# Predicting how stress and water move each other in a doped BaZrO₃ film

A film of Y-doped BaZrO₃ takes up water vapour and expands. Stress therefore changes its water content, and the exchange of water changes its compliance. This guide derives both effects, then changes one condition at a time. Make your prediction at each **Predict** before reading on.

## The rule

**Conventions.** Tension is positive. Amounts are per formula unit, and repeated indices are summed. Strain $\varepsilon_{ij}$ is small and counted from the dry, stress-free crystal. $V_m$ is the reference volume per mole of formula units, and $w$ is the number of water molecules taken up per formula unit.

Let $u$ and $s$ be the internal energy and entropy per mole of formula units. The potential $\phi=u-Ts-V_m\sigma_{ij}\varepsilon_{ij}$ obeys, at constant temperature,

$$d\phi=-V_m\,\varepsilon_{ij}\,d\sigma_{ij}+\mu_w\,dw .$$

Write $\alpha_{ij}=(\partial\varepsilon_{ij}/\partial w)_\sigma$ for the hydration expansion. Equality of the mixed second derivatives gives the Maxwell relation

$$\left(\frac{\partial\mu_w}{\partial\sigma_{ij}}\right)_w=-V_m\alpha_{ij}.$$

For positive expansion, tension lowers the chemical potential of water in the film. If the vapour holds $\mu_w$ fixed, water must enter to restore it:

$$\left(\frac{\partial w}{\partial\sigma_{ij}}\right)_{\mu_w}=V_m\alpha_{ij}\chi,\qquad \chi=\left(\frac{\partial w}{\partial\mu_w}\right)_\sigma>0 .$$

The sign of $\chi$ follows from thermodynamic stability. The added water strains the crystal further, so the compliance at fixed $\mu_w$, the Larché–Cahn open-system compliance, is

$$S^{\rm open}_{ijkl}=S_{ijkl}+V_m\alpha_{ij}\alpha_{kl}\chi .$$

Here $S_{ijkl}$ is the compliance at fixed $w$.

## The film model

Take isotropic expansion, $\alpha_{ij}=\alpha\delta_{ij}$, isotropic elasticity, and equal in-plane stresses $\sigma_{xx}=\sigma_{yy}=\sigma$ with all other components zero. Let $\alpha$ and the elastic constants be independent of $w$ and $\sigma$. With bulk modulus $B$ and Poisson ratio $\nu$, the in-plane strain is

$$\varepsilon=\frac{\sigma}{M}+\alpha w,\qquad M=\frac{3B(1-2\nu)}{1-\nu}.$$

The open film then has

$$\frac{d\varepsilon}{d\sigma}=\frac{1+\Lambda}{M},\qquad \Lambda=2V_mM\alpha^2\chi .$$

So $\Lambda$ is the fractional increase of the compliance caused by water exchange.

To find $\chi$, let $x$ be the Y content. Each hydration step is

$$\mathrm{H_2O}+\mathrm{V_O^{\bullet\bullet}}+\mathrm{O_O^{\times}}\rightarrow 2\,\mathrm{OH_O^{\bullet}}.$$

Let vacancies and protons alone compensate the dopant. Per formula unit there are $2w$ hydroxide ions, $x/2-w$ vacancies and $3-x/2-w$ oxide ions. Let these mix ideally on the three oxygen sites, with no interaction energy, and let the vapour be an ideal gas. Differentiating the mixing free energy and equating chemical potentials gives

$$\frac{4w^2}{(x/2-w)(3-x/2-w)}=Q,\qquad Q=K\frac{p}{p^\circ}\,e^{2V_m\alpha\sigma/RT}.$$

$K$ depends on temperature alone, $p$ is the water pressure and $p^\circ$ is the standard pressure. With $c=(x/2)(3-x/2)$, the solution with $0<w<x/2$ is

$$w=\frac{2cQ}{3Q+\sqrt{9Q^2+4cQ(4-Q)}} .$$

Differentiating $\mu_w$ at fixed stress gives

$$RT\chi=\left[\frac{2}{w}+\frac{1}{x/2-w}+\frac{1}{3-x/2-w}\right]^{-1}.$$

**Baseline.** The film has $x$ = 0.2, a temperature of 700 K and no stress. The water pressure is set so that $w$ = 0.05, which is half of the saturation value $x/2$. The model uses assumed values $\alpha$ = 0.05 and $\nu$ = 0.25. For the doped film it also adopts compiled values for undoped BaZrO₃: lattice constant 4.191 Å (Evarestov 2010) and bulk modulus 189 GPa (Sepliarsky 2023).

These give $V_m=N_Aa^3$ = 44.3 cm³/mol and $M$ = 378 GPa. The compliance is 2.65 TPa⁻¹ at fixed water content and 3.28 TPa⁻¹ in contact with the vapour. The increase is $\Lambda$ = 23.9 %.

## Change 1: apply tension

The in-plane stress goes from zero to +300 MPa. Temperature and water pressure stay fixed.

**Predict:** does the film gain or lose water?

**Reasoning.** The hydrated crystal is larger, and tension does work on a crystal that expands. Water therefore enters.

**Calculation.** The exponent $2V_m\alpha\sigma/RT$ equals 0.229. The stress thus acts on $w$ like a rise of the water pressure by a factor of 1.26. The solution moves from $w$ = 0.05 to $w$ = 0.0538, a gain of 3.83 molecules per thousand formula units. The linear rule $\Delta w=2V_m\alpha\chi\sigma$ gives 3.79.

## Change 2: reverse the stress

Now apply −300 MPa to the baseline film instead.

**Predict:** water leaves. Is the loss larger than, equal to or smaller than the previous gain?

**Reasoning.** The linear rule gives equal amounts. The difference comes from how $\chi$ varies with $w$. Differentiating the bracket in $RT\chi$ shows that $\chi$ grows with $w$ as long as

$$\frac{2}{w^2}>\frac{1}{(x/2-w)^2}+\frac{1}{(3-x/2-w)^2}.$$

This holds at the water content reached under tension. It also holds at every smaller $w$, because the left side is then larger and the right side smaller. Compression thus works against a falling $\chi$, while tension is helped by a rising one. The loss must be smaller.

**Calculation.** The film ends at $w$ = 0.0463, a loss of 3.73 molecules per thousand formula units.

## Change 3: pull one way, push the other

Keep the size of the stress, but set $\sigma_{xx}=+\sigma$ and $\sigma_{yy}=-\sigma$.

**Predict:** what happens to the water content?

**Reasoning and calculation.** The Maxwell relation contains the sum $\alpha_{ij}\sigma_{ij}=\alpha(\sigma_{xx}+\sigma_{yy})$, which is zero. The exponent in $Q$ vanishes, so $w$ stays at 0.05. No water moves, and the compliance for this loading equals that at fixed $w$.

## Change 4: make the gas wetter or drier

Return to the stress-free baseline. Multiply the water pressure by 100, or divide it by 100, and then measure the open compliance with a small equal in-plane stress.

**Predict:** a wetter film holds more water. Is its $\Lambda$ larger?

**Reasoning.** What counts is how much $w$ *responds*, not how much water is present. Near saturation few vacancies are left to fill, and $RT\chi$ approaches $x/2-w$. In a nearly dry film there are few protons, and $RT\chi$ approaches $w/2$. Both limits tend to zero, so a sufficiently large change of pressure in either direction must reduce $\Lambda$.

**Calculation.**

| Pressure relative to baseline | $w$ | $\Lambda$ in % |
|---|---|---|
| 0.0100 | 0.00688 | 4.77 |
| 1 | 0.05 | 23.9 |
| 100 | 0.0980 | 2.71 |

Both changes are large enough: each lowers $\Lambda$.

The compliance in contact with the vapour is compared with that at fixed water content as the water pressure varies, for the stress-free film with $x$ = 0.2, $\alpha$ = 0.05 and a temperature of 700 K. The open compliance peaks slightly on the wet side of the baseline and falls towards the fixed-content value in both directions.

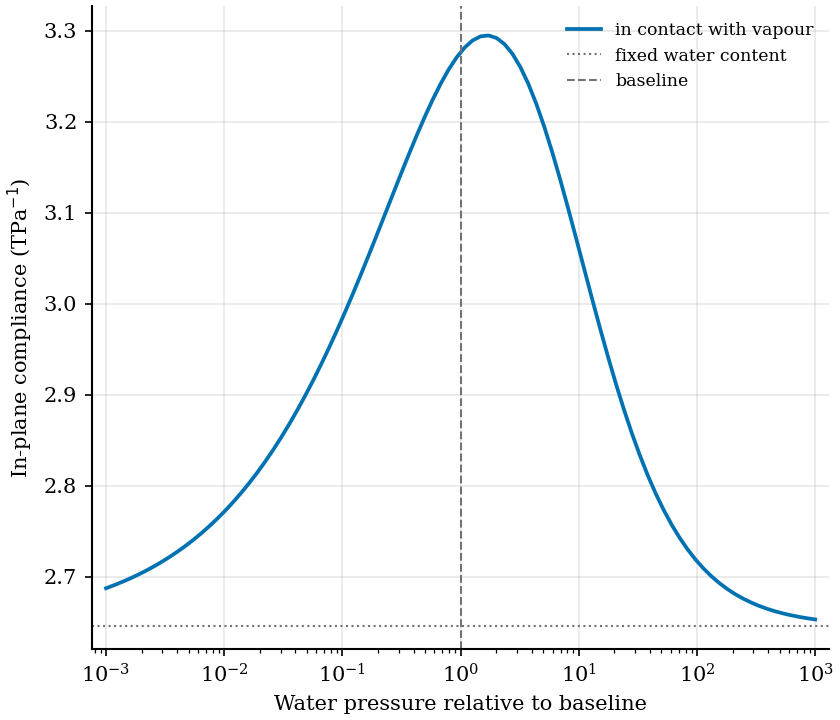

## Change 5: double the expansion coefficient

Keep the baseline water content and double $\alpha$.

**Predict:** by what factors do $dw/d\sigma$ and $\Lambda$ change?

**Reasoning.** At given $w$, the expression for $\chi$ contains no $\alpha$. One factor $\alpha$ converts stress into water, and a second converts water into strain. Hence $dw/d\sigma$ doubles and $\Lambda$ quadruples.

**Calculation.** The increase of compliance rises from 23.9 % to 95.4 %.

## Change 6: clamp the film, then double the humidity

A rigid substrate now holds the in-plane strain at its baseline value, where the film is stress-free. The water pressure is doubled.

**Predict:** what is the sign of the stress, and does the clamped film take up more or less water than a free one?

**Reasoning.** Water tries to expand the film and the substrate prevents it, so the stress is compressive. By the Maxwell relation compression raises $\mu_w$ in the film, which opposes further uptake. The clamped film takes up less.

For the size, fixed strain requires $d\sigma=-M\alpha\,dw$. Insert this into the change of chemical potential:

$$RT\,d\ln p=\frac{dw}{\chi}-2V_m\alpha\,d\sigma=\frac{1+\Lambda}{\chi}\,dw .$$

For small pressure changes, clamping therefore divides the uptake by $1+\Lambda$. This is the same factor by which water exchange multiplies the compliance.

**Calculation.** For the full doubling, solve the equilibrium condition together with $\sigma=-M\alpha(w-w_0)$, where $w_0$ is the baseline water content. The free film gains 11.7 molecules per thousand formula units and the clamped film 9.42. The clamped film carries a compressive stress of 178 MPa. Using the uptake of the free film would have given 222 MPa, an overestimate.

## Change 7: exchange oxygen instead of water

Replace the film by an undoped model oxide with the same $V_m$ and $M$. It exchanges oxygen alone and has $\delta$ vacancies per formula unit. Assume that it expands by the same $\alpha$ per vacancy.

**Predict:** oxygen *leaves* when this crystal expands. Does tension now stiffen the open film?

**Reasoning.** Removing oxygen changes the composition term to $-\mu_{\rm O}\,d\delta$, so the Maxwell relation changes sign:

$$\left(\frac{\partial\mu_{\rm O}}{\partial\sigma_{ij}}\right)_\delta=+V_m\alpha_{ij}.$$

Tension raises $\mu_{\rm O}$ in the film, and oxygen escapes to a gas of fixed oxygen pressure. Thus $\delta$ rises and the crystal expands. The film is again softer than at fixed composition:

$$S^{\rm open}_{ijkl}=S_{ijkl}+V_m\alpha_{ij}\alpha_{kl}\left|\frac{\partial\delta}{\partial\mu_{\rm O}}\right|_\sigma .$$

**Calculation.** Let each vacancy be compensated by two free electrons, with both defects dilute. At fixed stress and temperature, mass action reads $\delta(2\delta)^2p_{\rm O_2}^{1/2}=K_{\rm O}$, hence $\delta\propto p_{\rm O_2}^{-1/6}$. Since $\mu_{\rm O}=\tfrac12RT\ln p_{\rm O_2}+\text{const}$ for an ideal gas,

$$\left|\frac{\partial\delta}{\partial\mu_{\rm O}}\right|_\sigma=\frac{\delta}{3RT}.$$

For equal in-plane stresses the fractional increase of compliance is $2V_mM\alpha^2\delta/(3RT)$. An assumed $\delta$ = 0.01 at 700 K gives 4.80 %, less than in the hydrating baseline film.

**One last prediction:** raise the oxygen pressure by a factor of $2^6$. The vacancy content halves, and so does the increase of compliance.